Density loss at a vanished Coulomb centre

An electron is bound to a hydrogenic donor in a model semiconductor. The band is isotropic and parabolic with effective mass m, the relative permittivity is ε, and the core has charge Ze. The electron occupies the 1s ground state. At t = 0 the core charge is switched off instantaneously, and the electron then evolves freely. With a₀ the Bohr radius and mₑ the free-electron mass,

ψ₀(r) = N exp(−κr), N = √(κ³/π), κ = Zm/(ε mₑ a₀).

The reference case has Z = 1, an assumed mass m = 0.05 mₑ and an assumed permittivity ε = 10, so 1/κ = 10.6 nm. Let n = |ψ|² and let L = 1 − n(0,t)/n(0,0) be the relative density loss at the centre at t = 0.5 fs.

Question. How does L respond, in sign and size, if one of the following is changed and all else is kept?
(a) The permittivity is doubled.
(b) The effective mass is doubled.
(c) The core charge before switching is doubled, still with one electron.
(d) The initial cusp is replaced by a Gaussian top with the same root-mean-square radius.
Changes (a) and (b) hold before and after the switching, so κ changes with them.

The time series and the propagated state

Write w = ħt/m and θ = κ²w. The function u = rψ obeys i∂u/∂w = −½∂²u/∂r² with u(0,t) = 0. Extend it to negative x as the odd function u₀(x) = N x exp(−κ|x|). Free evolution on the whole line preserves oddness, and thus the boundary condition.

First take the formal time series at r > 0, built by differentiating u₀ repeatedly at that point. Since

∂²ʲ[r exp(−κr)]/∂r²ʲ = (κ²ʲ r − 2j κ²ʲ⁻¹) exp(−κr),

the sum over j of (iw/2)ʲ/j! times this expression converges, and it gives

ψ_T = N exp(iθ/2 − κr) (1 − iκw/r),
n_T = n(r,0) (1 + κ²w²/r²).

The series converges to the wrong function. For t > 0 its rψ_T tends to −iκwN exp(iθ/2) at the origin instead of zero, and its norm is

∫ n_T d³r = 1 + 2θ²,

whereas free evolution conserves the norm at 1. The cause lies at x = 0. The second derivative of u₀ jumps there by −4κN, so the fourth derivative contains −4κN δ′(x). Differentiation at points r > 0 drops this source.

The propagated state follows from convolution with the free kernel exp(−x²/4s²)/√(4πs²), where s² = iw/2 and s has phase π/4. Oscillating integrals are taken as limits from Re s² > 0. Completing the square shows that sgn(x) exp(−κ|x|) evolves into A₋ − A₊, with

A± = ½ exp(κ²s² ± κx) erfc(κs ± x/2s).

Because x exp(−κ|x|) = −∂[sgn(x) exp(−κ|x|)]/∂κ, differentiation with respect to κ gives

u(x,t) = N[(x − iκw)A₋ + (x + iκw)A₊].

The two Gaussian terms produced by the derivative cancel. At the centre ψ(0,t) is the slope of u at x = 0. With z = κs, so that z² = iθ/2,

ψ(0,t)/ψ₀(0) = (1 + 2z²) exp(z²) erfc(z) − 2z/√π
= 1 − 4z/√π + 3z² + O(z³).

Since Re z = √θ/2 and z² is imaginary, the squared modulus gives

L = 4√(θ/π) − 8θ/π + O(θ^(3/2)).

The leading term is proportional to √t. No series in integer powers of t contains it.

Prediction by reasoning

Free evolution over the time t has the length scale √(ħt/m). The cusp makes the initial amplitude fall linearly, by κ times the distance from the centre. The leading loss is therefore set by the product of these two quantities:

L ∝ κ√(ħt/m) = √θ ∝ Z√m/ε.

(a) Doubling ε halves κ and leaves the length scale unchanged. The cusp is flatter, so L falls, to leading order by the factor 1/2.

(b) Doubling m shortens the length scale by the factor 1/√2, which by itself would reduce the loss. It also doubles κ. The steeper cusp outweighs the slower spreading, so L rises, to leading order by the factor √2.

(c) Doubling Z doubles κ at unchanged length scale. L rises, to leading order by the factor 2.

The second term of L is negative and grows faster with θ than the first. It lowers the ratios in (b) and (c) below √2 and 2, and raises the ratio in (a) above 1/2.

(d) The Gaussian top has no linear term. Its first variation is proportional to r², which the kernel turns into a multiple of s². This is imaginary, so it changes the phase of the central amplitude at first order in t and leaves the density unchanged at that order. The loss must begin at t² and is strongly reduced at small θ.

Calculation

For (a) to (c), κ and θ are recomputed from the changed parameters, and L is taken from the closed formula with erfc. For (d), equal root-mean-square radius requires ψ_G(r,0) ∝ exp(−κ²r²/4), since both densities then have ⟨r²⟩ = 3/κ². Convolution gives

ψ_G(0,t)/ψ_G(0,0) = (1 + iθ/2)^(−3/2),
L_G = 1 − (1 + θ²/4)^(−3/2) = 3θ²/8 + O(θ⁴).

The last column lists the norm error 2θ² of the formal series for the cusped states.

Case | θ | L | L relative to reference | Norm error
Reference | 0.0103 | 0.205 | 1 | 2.14 × 10⁻⁴
(a) ε doubled | 0.00258 | 0.108 | 0.529 | 1.34 × 10⁻⁵
(b) m doubled | 0.0207 | 0.277 | 1.35 | 8.55 × 10⁻⁴
(c) Z doubled | 0.0413 | 0.368 | 1.79 | 0.00342
(d) Gaussian top | 0.0103 | 4.01 × 10⁻⁵ | 1.95 × 10⁻⁴ | 0

The signs agree with the predictions, and the ratios in (a) to (c) deviate from 1/2, √2 and 2 in the predicted directions. The norm error responds more steeply than the loss: it scales as θ², hence by the factors 1/16, 4 and 16.

The four cusped states lose central density steeply from the very start, most in (c), then in (b), the reference and (a), while the loss of the Gaussian top cannot be told from zero on this scale. The curves show L against the time t after the switching, up to the 0.5 fs of the table. The reference has Z = 1, m = 0.05 mₑ and ε = 10, and each other curve differs from it only in the change named.

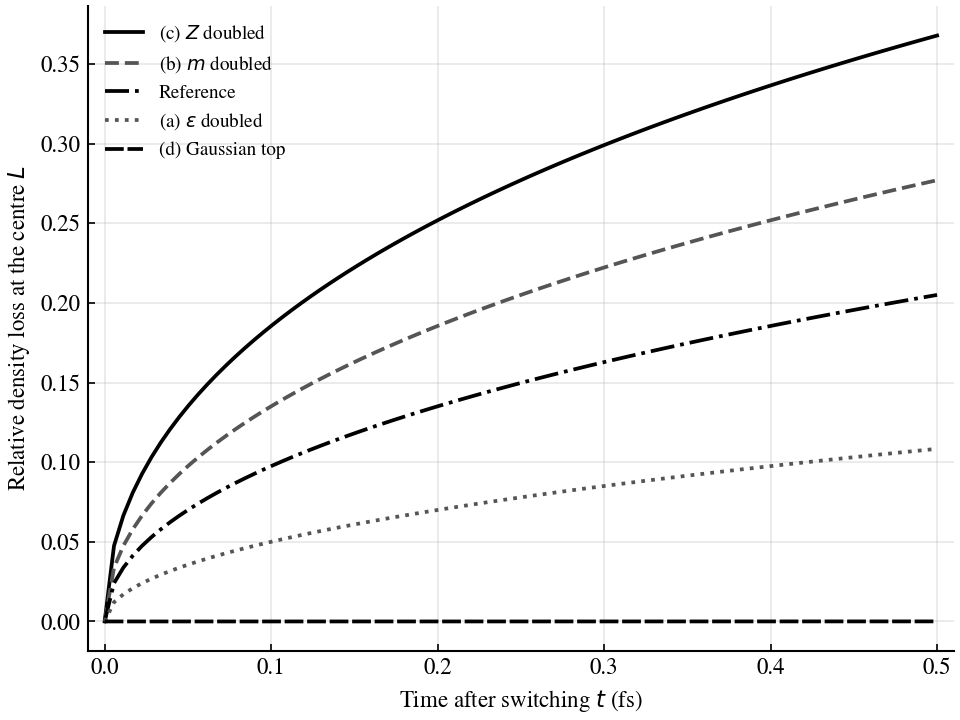

The zero in row (d) follows from the full Gaussian solution,

ψ_G(r,t) ∝ (1 + iθ/2)^(−3/2) exp[−κ²r²/(4 + 2iθ)].

At every r this is analytic in θ for |θ| < 2. Its time series therefore sums to the propagated state at the θ of the table, with conserved norm. Replacing the cusp restores the series although the Hamiltonian after switching is the same.

Consequence for the existence theorem

After the switching the potential is zero, and so has a trivial Taylor series in time. The density of the cusped state nevertheless satisfies

∂n(0,t)/∂t ≈ −2n(0,0) κ√(ħ/(πmt)) as t → 0⁺,

which diverges. Van Leeuwen's construction of a potential from a given density presupposes a density that can be expanded in a Taylor series about the initial time. The density found here violates that premise, so the construction does not cover it. This leaves open whether another potential could produce the same density: the failure concerns the series used in the proof, and it does not supply a second potential.